\section*{Why is equilibrium-limited HCl removal of GaAs of fractional order in pressure?}

\textbf{Question.} I want to clean GaAs deposits from a chamber with HCl in excess hydrogen. The overall reaction is
\begin{equation*}
\mathrm{GaAs(s)+HCl(g)\rightleftharpoons GaCl(g)+\tfrac1m\,As_{\mathit m}(g)+\tfrac12\,H_2(g)},\qquad m=2\ \text{or}\ 4 .
\end{equation*}
One HCl molecule removes one GaAs unit, so I expected the removal rate to be proportional to the HCl pressure. I am told that at equilibrium the order is $2/3$ for $\mathrm{As_2}$ and $4/5$ for $\mathrm{As_4}$. Where do these fractions come from, what is the order in hydrogen, and what follows for deposits at 900 K with $\mathrm{As_4}$ dominant?

\bigskip
\textbf{Answer.} The arsenic that leaves the deposit enters the equilibrium condition as a product. Its pressure rises together with the GaCl pressure, and this feedback lowers the order from 1 to $m/(m+1)$. The derivation follows.

\subsection*{Premises and notation}

\begin{enumerate}
\item The chamber is isothermal, at constant total pressure $P$, in steady flow and well mixed. The outlet gas therefore has the composition of the gas at the deposit.
\item This gas is in equilibrium with the deposit, which is pure solid GaAs and is not used up.
\item The gases are ideal.
\item Gallium leaves as GaCl and arsenic as $\mathrm{As}_m$, with no other gallium or arsenic species. The solid loses both elements in equal amounts, and the feed contains neither.
\item The feed consists of HCl, hydrogen and nitrogen. Nitrogen is inert in this model and fills the pressure up to $P$, so the HCl and hydrogen pressures can be set independently.
\item Hydrogen is in excess of HCl in the feed.
\end{enumerate}

With the standard pressure $p^\circ=100$ kPa, define the dimensionless pressures at the deposit
\begin{equation*}
x=\frac{p_{\mathrm{HCl}}}{p^\circ},\quad
y=\frac{p_{\mathrm{H_2}}}{p^\circ},\quad
g=\frac{p_{\mathrm{GaCl}}}{p^\circ},\quad
a=\frac{p_{\mathrm{As}_m}}{p^\circ},\quad
\Pi=\frac{P}{p^\circ}.
\end{equation*}
The feed values of $x$ and $y$ are $x_0$ and $y_0$. The total molar feed flow is $\dot n_0$, and $r$ is the amount of GaAs removed per unit time.

\subsection*{Step 1: the equilibrium condition}

At equilibrium the chemical potentials balance with the stoichiometric coefficients:
\begin{equation*}
\mu_{\mathrm{GaAs}}+\mu_{\mathrm{HCl}}
=\mu_{\mathrm{GaCl}}+\frac1m\,\mu_{\mathrm{As}_m}+\frac12\,\mu_{\mathrm{H_2}} .
\end{equation*}
For an ideal gas $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$. The pure solid has activity one, so $\mu_{\mathrm{GaAs}}=\mu_{\mathrm{GaAs}}^\circ$. Collecting the logarithms gives
\begin{equation}
\frac{g\,a^{1/m}\,y^{1/2}}{x}=K_m,\qquad
K_m=\exp\!\left(-\frac{\Delta G_m^\circ}{RT}\right),
\tag{1}
\end{equation}
where $\Delta G_m^\circ$ is the standard reaction Gibbs energy per mole of GaAs.

If $a$ were held fixed by another arsenic source, (1) would give $g\propto x$ at fixed $y$, which is the first order you expected. Here $a$ is not fixed.

\subsection*{Step 2: the arsenic balance}

Removing GaAs at the rate $r$ sends a molar flow $r$ of GaCl and a molar flow $r/m$ of $\mathrm{As}_m$ to the outlet. Both leave in the same ideal-gas stream, where partial pressures are proportional to molar flows. Hence
\begin{equation}
a=\frac{g}{m}.
\tag{2}
\end{equation}

\subsection*{Step 3: solving for GaCl}

Insert (2) into (1):
\begin{equation*}
g\left(\frac gm\right)^{1/m}=K_m\,x\,y^{-1/2}
\quad\Longrightarrow\quad
g^{(m+1)/m}=m^{1/m}K_m\,x\,y^{-1/2}.
\end{equation*}
Raising both sides to the power $m/(m+1)$ gives
\begin{equation}
g=m^{1/(m+1)}\,K_m^{m/(m+1)}\,x^{m/(m+1)}\,y^{-m/[2(m+1)]}.
\tag{3}
\end{equation}
This relation holds between the pressures at the deposit. It remains to connect them with the feed pressures and with the removal rate.

\subsection*{Step 4: from the deposit to the feed}

Let $\xi$ be the fraction of the fed HCl that is consumed. The HCl feed flow is $\dot n_0x_0/\Pi$, and each HCl removes one GaAs, so
\begin{equation}
r=\dot n_0\,\frac{\xi x_0}{\Pi}.
\tag{4}
\end{equation}
Each reaction event removes one gas molecule and creates $1+1/m+1/2$. The total molar flow therefore grows by the factor
\begin{equation*}
D=1+\left(\frac1m+\frac12\right)\frac{\xi x_0}{\Pi}.
\end{equation*}
At constant total pressure the outlet values are
\begin{equation}
x=\frac{x_0(1-\xi)}{D},\qquad
y=\frac{y_0+\xi x_0/2}{D},\qquad
g=\frac{\xi x_0}{D}.
\tag{5}
\end{equation}

Now let the conversion be small, $\xi\ll1$. Since $x_0\le\Pi$, the term $\xi x_0/\Pi$ is at most $\xi$, so $D\to1$. Since $y_0\ge x_0$, the relative gain of hydrogen, $\xi x_0/(2y_0)$, is at most $\xi/2$. Thus $x\to x_0$, $y\to y_0$ and $g\to\xi x_0$, and to leading order
\begin{equation}
\boxed{\;
\frac{p_{\mathrm{GaCl}}}{p^\circ}
=m^{1/(m+1)}K_m^{m/(m+1)}\,x_0^{\,m/(m+1)}\,y_0^{\,-m/[2(m+1)]},
\qquad
r=\dot n_0\,\frac{p_{\mathrm{GaCl}}}{P}\;}
\tag{6}
\end{equation}
At fixed temperature, total pressure and total feed flow, the removal rate has the same orders as the GaCl pressure:
\begin{center}
\begin{tabular}{lcc}
arsenic species & order in HCl & order in $\mathrm{H_2}$\\ \hline
$\mathrm{As_2}$ & $2/3$ & $-1/3$\\
$\mathrm{As_4}$ & $4/5$ & $-2/5$
\end{tabular}
\end{center}

The feedback can be read off directly. By (2) and (6), the arsenic factor $a^{1/m}$ in (1) grows as $x_0^{1/(m+1)}$. The GaCl factor is left with the power $1-1/(m+1)=m/(m+1)$. The larger molecule $\mathrm{As_4}$ enters (1) with the weaker power $1/4$, so its order lies closer to one.

\subsection*{Step 5: the order at finite conversion}

The premise of small conversion can be relaxed. Let hydrogen be in strong excess, $x_0/y_0\to0$, with $\xi$ arbitrary between 0 and 1. Then $D\to1$ and $y\to y_0$ still hold, because $\Pi\ge y_0$, but $x=x_0-g$. Equation (3), in the form before the last power was taken, becomes
\begin{equation*}
g^{(m+1)/m}=m^{1/m}K_m\,y_0^{-1/2}\,(x_0-g),\qquad g=\xi x_0 .
\end{equation*}
Take the logarithmic differential at fixed $y_0$:
\begin{equation*}
\frac{m+1}{m}\,d\ln g=\frac{dx_0-dg}{x_0-g}
=\frac{d\ln x_0-\xi\,d\ln g}{1-\xi}.
\end{equation*}
Collecting the terms in $d\ln g$ gives
\begin{equation*}
\frac{m+1-\xi}{m(1-\xi)}\,d\ln g=\frac{d\ln x_0}{1-\xi},
\end{equation*}
and therefore
\begin{equation}
\left(\frac{\partial\ln g}{\partial\ln x_0}\right)_{y_0}=\frac{m}{m+1-\xi}.
\tag{7}
\end{equation}
At fixed $x_0$ the right-hand side of the differential is instead $-\tfrac12\,d\ln y_0-\xi\,d\ln g/(1-\xi)$, so
\begin{equation}
\left(\frac{\partial\ln g}{\partial\ln y_0}\right)_{x_0}=-\frac{m(1-\xi)}{2(m+1-\xi)}.
\tag{8}
\end{equation}
For $\xi\to0$ these are the orders in (6). For $\xi\to1$ they become 1 and 0: nearly every HCl molecule then removes one GaAs unit, and the HCl supply sets the rate.

\subsection*{Step 6: what ``$\mathrm{As_4}$ dominant'' means for the order}

Suppose now that both arsenic molecules are present and in equilibrium, $2\,\mathrm{As_2}\rightleftharpoons\mathrm{As_4}$, again at small conversion. Write $u=p_{\mathrm{As_4}}/p^\circ$ and $v=p_{\mathrm{As_2}}/p^\circ$. The three conditions are
\begin{equation}
u=K_{\mathrm d}v^2,\qquad g=4u+2v,\qquad g\,u^{1/4}y_0^{1/2}=K_4x_0 .
\tag{9}
\end{equation}
The second one is the arsenic atom balance, which replaces (2). Let $f=4u/g$ be the fraction of the gaseous arsenic atoms bound in $\mathrm{As_4}$. The first condition gives $d\ln v=\tfrac12\,d\ln u$, so the second gives
\begin{equation*}
d\ln g=f\,d\ln u+(1-f)\,d\ln v=\frac{1+f}{2}\,d\ln u .
\end{equation*}
At fixed $y_0$ the third condition gives $d\ln g+\tfrac14\,d\ln u=d\ln x_0$. Eliminating $d\ln u$,
\begin{equation}
\left(\frac{\partial\ln g}{\partial\ln x_0}\right)_{y_0}=\frac{2+2f}{3+2f}.
\tag{10}
\end{equation}
This runs from $2/3$ at $f=0$ to $4/5$ at $f=1$. Dominance of $\mathrm{As_4}$ means $f$ close to 1.

\subsection*{Numerical illustration at 900 K}

Take a model GaAs deposit at 900 K and $P=100$ kPa. The feed contains 10 kPa HCl and 80 kPa hydrogen, with nitrogen as the balance, at a total flow of 0.001 mol/s. Two thermodynamic parameters are assumed: $\Delta G_4^\circ=30$ kJ/mol for the removal reaction with $\mathrm{As_4}$, and $-90$ kJ/mol for $2\,\mathrm{As_2}\rightleftharpoons\mathrm{As_4}$. The rates and pressures below are those of this model.

\textbf{Is $\mathrm{As_4}$ dominant?} The first parameter gives $K_4=0.0182$. The second gives $K_{\mathrm d}$ through the same exponential relation. Solving (9) numerically yields $f=0.975$, so most arsenic atoms leave as $\mathrm{As_4}$. By (10) the HCl order is 0.798, compared with $4/5$ for pure $\mathrm{As_4}$. From here on $\mathrm{As_4}$ is taken as the sole arsenic species.

\textbf{The small-conversion law.} Equation (6) with $m=4$ reads
\begin{equation*}
\frac{p_{\mathrm{GaCl}}}{p^\circ}=4^{1/5}K_4^{4/5}x_0^{4/5}y_0^{-2/5}.
\end{equation*}
It gives a GaCl pressure of 0.925 kPa and a conversion $\xi=g/x_0=0.0925$. With atomic masses of 69.723 amu for gallium and 74.922 amu for arsenic, the removal rate is 1.34 mg/s.

\textbf{The full balance.} To see what the small-conversion step costs, insert (5) and $a=g/4$ into (1) without approximation:
\begin{equation}
\frac{(\xi x_0)^{5/4}\,(y_0+\xi x_0/2)^{1/2}}
{4^{1/4}\,x_0(1-\xi)\,D^{3/4}}=K_4,\qquad
D=1+\frac{3\,\xi x_0}{4\,\Pi}.
\tag{11}
\end{equation}
The left side contains $(\xi/D)^{3/4}$, $\xi^{1/2}$, $(y_0+\xi x_0/2)^{1/2}$ and $1/(1-\xi)$ as its $\xi$-dependent factors. Each of them increases with $\xi$, and their product runs from zero to infinity on $0<\xi<1$, so there is one root. It is $\xi=0.0862$, with a removal rate of 1.25 mg/s.

\textbf{Doubling the HCl.} Raise the HCl feed pressure from 10 to 20 kPa at the expense of nitrogen, with hydrogen, total pressure and total flow unchanged. First-order kinetics would double the rate. The law (6) multiplies it by $2^{4/5}=1.741$. Solving (11) for both feeds gives a factor of 1.759, which corresponds to a mean order of
\begin{equation*}
\frac{\ln(r_2/r_1)}{\ln 2}=0.815.
\end{equation*}
This lies above $4/5$, in the direction given by (7), which yields 0.814 at the conversion of the first feed. In this model, doubling the HCl pressure thus raises the removal rate by a factor below two, because the additional arsenic holds the equilibrium back.

The removal rate of GaAs is plotted against the HCl feed pressure at 900 K, with 80 kPa hydrogen, a total pressure of 100 kPa and a total feed flow of 0.001 mol/s held fixed. The first-order line is drawn through the full-balance result at 10 kPa HCl; above this pressure the full balance (11) falls increasingly below the line. The small-conversion law (6) has nearly the same curvature as the full balance but lies slightly above it.

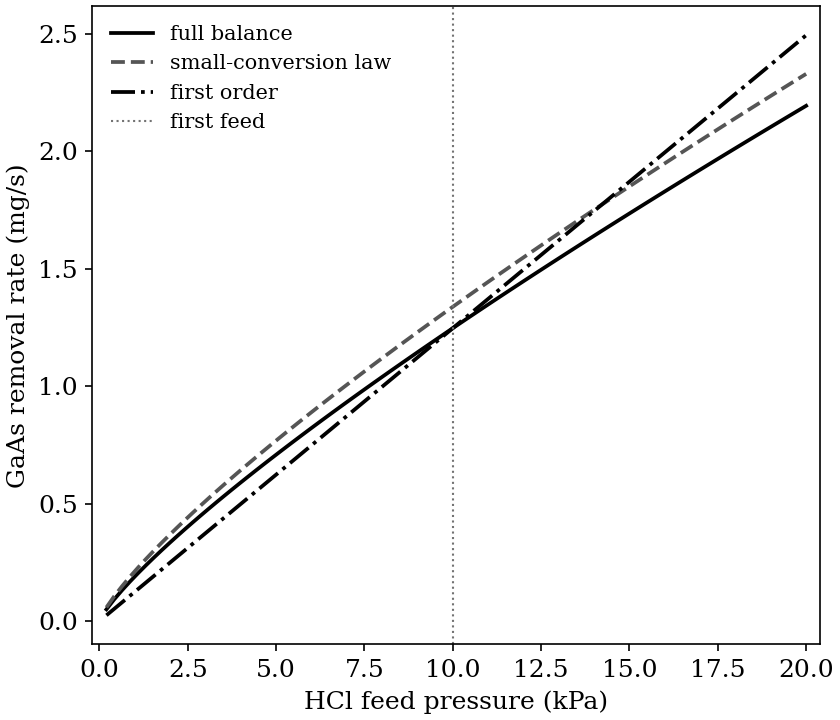

